Magnetic multipole emission from a Dirac electron, and the 2s → 1s M1 rate

A one-electron ion in the 2s state can emit a single magnetic dipole photon and drop to 1s. The nonrelativistic amplitude for this step is zero, so the rate comes from relativistic and retardation terms of equal order. The derivation first gives the amplitude for every magnetic multipole, then evaluates it for 2s → 1s.

1. Premises and conventions

• One electron of charge −e and mass m moves in the field of a fixed point nucleus of charge Ze. Its Hamiltonian is the Dirac Hamiltonian.
• One photon is emitted into empty space, in first order of the coupling between electron and field.
• The final rate is the leading term for small ζ = Zα, where α = e²/(4πε₀ħc).
• a denotes the initial state and b the final state. L = −i r×∇ is the orbital angular momentum in units of ħ, σ are the Pauli matrices, r̂ = r/r and σr = σ·r̂.

The Dirac matrices are written as D, with blocks σ off the diagonal and zeros on it. The Hamiltonian is H = c D·p + βmc² + V, with V = −Zαħc/r.

The spherical spinors Ω(κ,m) are normalised eigenfunctions of total angular momentum j, m and of σ·L:

σ·L Ω(κ,m) = −(1+κ) Ω(κ,m).   (1)

The operator σr commutes with total angular momentum, anticommutes with σ·L + 1, and has square 1. It therefore turns κ into −κ, and the phases are chosen so that

σr Ω(κ,m) = −Ω(−κ,m).   (2)

A bound state has the upper component iP(r)Ω(κ,m)/r and the lower component Q(r)Ω(−κ,m)/r, with real P and Q and ∫(P² + Q²)dr = 1.

2. Radial equations

From here to the end of section 6, lengths in radial formulas are in units of ħ/(mc) and energies in units of mc². Then V = −ζ/r.

The identity σ·∇ = σr(∂/∂r − σ·L/r), with (1) and (2), gives

σ·∇ [f Ω(κ,m)/r] = −(1/r)(f′ + κf/r) Ω(−κ,m).

Inserting the bound state into HΨ = EΨ gives

(V + 1)P + Q′ − κQ/r = EP,   (3)
(V − 1)Q − P′ − κP/r = EQ.   (4)

3. The photon mode and the rate

A magnetic photon with quantum numbers J, M has the mode function

u = N jJ(kr) X(J,M),  X(J,M) = L Y(J,M)/√(J(J+1)).

Here jJ is the spherical Bessel function and Y(J,M) the spherical harmonic. Because L² Y = J(J+1)Y, the integral of |X|² over all directions is 1. The mode has zero divergence, because the divergence of r×∇f vanishes. It solves the wave equation, because L commutes with ∇².

Enclose the ion in a large conducting sphere of radius B. The tangential electric field vanishes at the wall, so jJ(kB) = 0. For large kr, jJ(kr) tends to sin(kr − Jπ/2)/(kr). Two consequences follow for large B:

• ∫ jJ² r² dr from 0 to B tends to B/(2k²), so N² = 2k²/B.
• Neighbouring values of k differ by π/B, so the number of modes per unit energy is B/(πħc).

The quantised vector potential contains the creation term √(ħ/(2ε₀ω)) u* for each mode, and the coupling for charge −e is ec D·A. Let T be the matrix element of D·X*(J,M) jJ(kr) between a and b. The golden rule gives, for one M and one final state,

rate = (2π/ħ) · e²c² · ħ/(2ε₀ω) · (2k²/B) · B/(πħc) · |T|².

The radius B cancels. With ω = ck this becomes

rate = 8πα ω |T|².   (5)

4. The magnetic multipole amplitude

L is a first-order differential operator, so for any function Y of the angles the product rule gives σ·(LY) = (σ·L)Y − Y(σ·L), where the right side is an operator product. Taking matrix elements and using (1) on both sides,

⟨κ₁|σ·(LY)|κ₂⟩ = (κ₂ − κ₁) ⟨κ₁|Y|κ₂⟩.   (6)

The matrices D connect upper with lower components. The matrix element of D·(LY) jJ is therefore

−i ⟨κb|σ·(LY)|−κa⟩ ∫ jJ Pb Qa dr + i ⟨−κb|σ·(LY)|κa⟩ ∫ jJ Qb Pa dr.

By (6), the first angular factor is −(κa + κb)⟨κb|Y|−κa⟩ and the second is (κa + κb)⟨−κb|Y|κa⟩. By (2), and because σr commutes with Y and has square 1, ⟨κb|Y|−κa⟩ = ⟨−κb|Y|κa⟩. The two terms add.

For emission the mode enters as X*. Since L* = −L, X*(J,M) = −L Y*(J,M)/√(J(J+1)). The amplitude is

T = −i (κa + κb)/√(J(J+1)) · ⟨−κb,mb|Y*(J,M)|κa,ma⟩ · RJ,   (7)

RJ = ∫ jJ(kr)(Pb Qa + Qb Pa) dr.

To write this with a reduced matrix element, define C(J,M) = √(4π/(2J+1)) Y(J,M). Use the Wigner–Eckart convention in which the matrix element is (−1)^(j−m) times a 3j symbol times the reduced element. Summing |T|² over M and mb then gives, from (5),

A(MJ) = 2αω · (2J+1)/(J(J+1)) · (κa + κb)² · |⟨−κb‖C^J‖κa⟩|²/(2ja+1) · RJ².   (8)

5. Angular part for 2s → 1s

Both states have κ = −1 and j = 1/2. Angular momentum allows J = 1 as the sole magnetic multipole, and (κa + κb)² = 4.

The s spinor is χ/√(4π), with χ a constant two-component spinor. By (2), the spinor with κ = +1 is −σrχ/√(4π). Hence

⟨−κb,mb|Y*(1,M)|κa,ma⟩ = −(1/4π) χb† [∫ σ·r̂ Y*(1,M) dΩ] χa.

The integral over directions equals √(4π/3) σ·e*(M), where e(M) are the three orthonormal spherical unit vectors. Summing the squared modulus over mb and M uses

Σ (σ·e(M))(σ·e*(M)) = σx² + σy² + σz² = 3,

and gives (1/4π)² · (4π/3) · 3 = 1/(4π). With (5) and (7),

A = 8παω · (4/2) · 1/(4π) · R₁² = 4αω R₁².   (9)

6. Radial part for 2s → 1s

6a. The Dirac functions

Let γ = √(1 − ζ²). For κ = −1, equations (3) and (4) are solved by the following functions.

1s: P₁ = N₁ r^γ e^(−ζr), Q₁ = v₀P₁, with v₀ = ζ/(1+γ) and E₁ = γ.

2s: P₂ = N₂ r^γ e^(−μr)(1 + ur), Q₂ = N₂ r^γ e^(−μr)(v₀ + v₁r), with μ = √(1 − E₂²).

For 2s, the lowest power of r fixes v₀ as above, and the highest fixes v₁ = uμ/(1+E₂). The middle power gives one condition from each equation:

(1 − E₂) − ζu − μv₀ + (γ+2)v₁ = 0,
μ − γu − ζv₁ − (1+E₂)v₀ = 0.

Multiply the second by μ/(1+E₂), which equals (1−E₂)/μ, and subtract it from the first. After division by v₁ the remainder is ζE₂/μ = 1 + γ. Squaring and using ζ² = 1 − γ² gives E₂ = √((1+γ)/2) and μ = ζ/(2E₂). The second condition then gives

u = [μ − (1+E₂)v₀]/[γ + ζμ/(1+E₂)].

The photon energy is k = E₂ − E₁. Since γ = 1 − ζ²/2 + …, its leading term is k = (3/8)ζ².

6b. Leading forms

Put x = ζr. As ζ → 0, γ → 1, μ/ζ → 1/2 and u/ζ → −1/2. Normalised to unit integral over x, the functions tend to

P₁: 2x e^(−x),
Q₁: ζx e^(−x),
P₂: (1/√2) x(1 − x/2) e^(−x/2),
Q₂: (ζ/(2√2)) x(1 − x/4) e^(−x/2).

For small ζ the functions, with the factor ζ taken out of Q, stay below a fixed multiple of √x (1+x)² e^(−x/2). The limit may thus be taken inside the integrals below. Let S = P₁Q₂ + Q₁P₂. In the variable x its leading form is ζs(x), with

s(x) = (1/√2) x²(2 − 3x/4) e^(−3x/2).

Using ∫ xⁿ e^(−3x/2) dx = n!(2/3)^(n+1) from 0 to ∞,

∫ s dx = 4√2/27,
∫ x s dx = 0,
∫ x³ s dx = −5·2⁸√2/3⁵,
∫ Q₁Q₂ dx = (2√2/27) ζ².

6c. Expansion of the Bessel function

The series is j₁(z) = z/3 − z³/30 + …, with a remainder bounded by a constant times z⁵. Therefore

R₁ = (k/3)∫ r S dr − (k³/30)∫ r³ S dr + terms of order kζ⁴.   (10)

The first integral vanishes at leading order because ∫ x s dx = 0. This is the vanishing nonrelativistic M1 amplitude. Its next term is of order ζ², the same order as k²∫ r³ S dr, so both must be kept.

6d. An identity for the first integral

The next term follows without corrections to the wave functions. Write (3) and (4) for state 2. Multiply (3) by rQ₁ and (4) by rP₁, and add. Then exchange the labels 1 and 2 and add the two results. With κ = −1,

2rVS + r(Q₁Q₂ − P₁P₂)′ + 2(P₁P₂ + Q₁Q₂) = (E₁ + E₂) r S.

Integrate over r. The states have different energies and are orthogonal, so ∫(P₁P₂ + Q₁Q₂)dr = 0. Integration by parts turns the derivative term into ∫(P₁P₂ − Q₁Q₂)dr, which by orthogonality equals −2∫Q₁Q₂ dr. With rV = −ζ,

(E₁ + E₂)∫ r S dr = −2ζ∫ S dr − 2∫ Q₁Q₂ dr.   (11)

Every term on the right is already of order ζ², so the leading forms suffice. With E₁ + E₂ → 2,

∫ r S dr = −ζ²(4√2/27 + 2√2/27) = −(2√2/9) ζ².

6e. Sum of the two terms

In the retardation term, r³ = x³/ζ³ and k² = (9/64)ζ⁴. Equation (10) becomes

R₁ = kζ² [−2√2/27 + (9/64)(1/30)(5·2⁸√2/3⁵)]
  = kζ² [−2√2/27 + 2√2/81]
  = −(4√2/81) kζ².   (12)

Retardation cancels one third of the relativistic term.

7. The rate

Back in ordinary units, ω = (3/8)(Zα)² mc²/ħ. Inserting (12) into (9),

A = 4α · (3/8)³ · (4√2/81)² · (Zα)^10 · mc²/ħ,

A(2s → 1s, M1) = α(Zα)^10 mc²/(972ħ).   (13)

The ten powers of Z have two sources. Three factors of the photon energy give (Zα)⁶, and the square of the suppressed amplitude gives (Zα)⁴. Numerically, A = 2.50 × 10⁻⁶ × Z^10 s⁻¹.

8. Illustration: Li²⁺

Li²⁺ has one electron and Z = 3. The leading-order photon energy is ħω = 91.8 eV, which corresponds to a wavelength of 13.5 nm. Equation (13) gives

A = 0.147 s⁻¹.

The reciprocal of this partial rate is 6.79 s. If 10¹² isolated Li²⁺ ions are in the 2s state at a given instant, they emit 1.47 × 10¹¹ M1 photons per second at that instant.

The expansion in Zα can be tested for this ion. Numerical integration of R₁ with the full functions of section 6a and the full j₁(kr), inserted into (9) with k = E₂ − E₁, gives 0.14745 s⁻¹. The leading-order value to the same number of figures is 0.14737 s⁻¹.

The nuclear charge number Z is varied in the figure, which shows the rate from the full Dirac functions and the full j₁(kr), divided by the leading-order rate (13), for a point nucleus. The ratio is close to 1 for light ions and rises with Z, so equation (13) increasingly underestimates the rate for heavy ions.

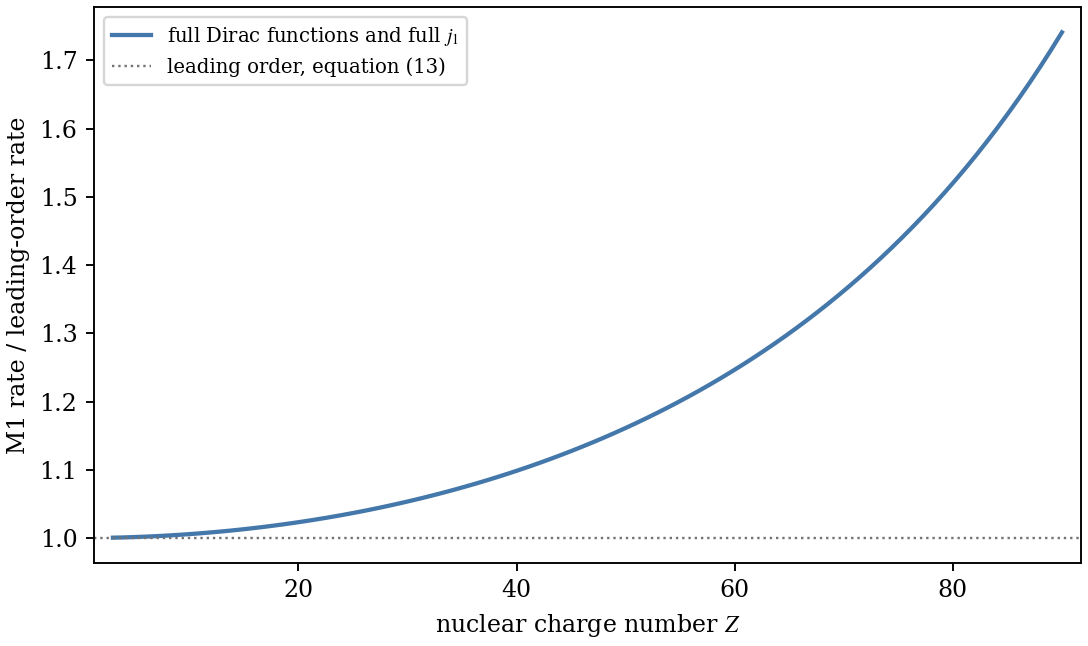

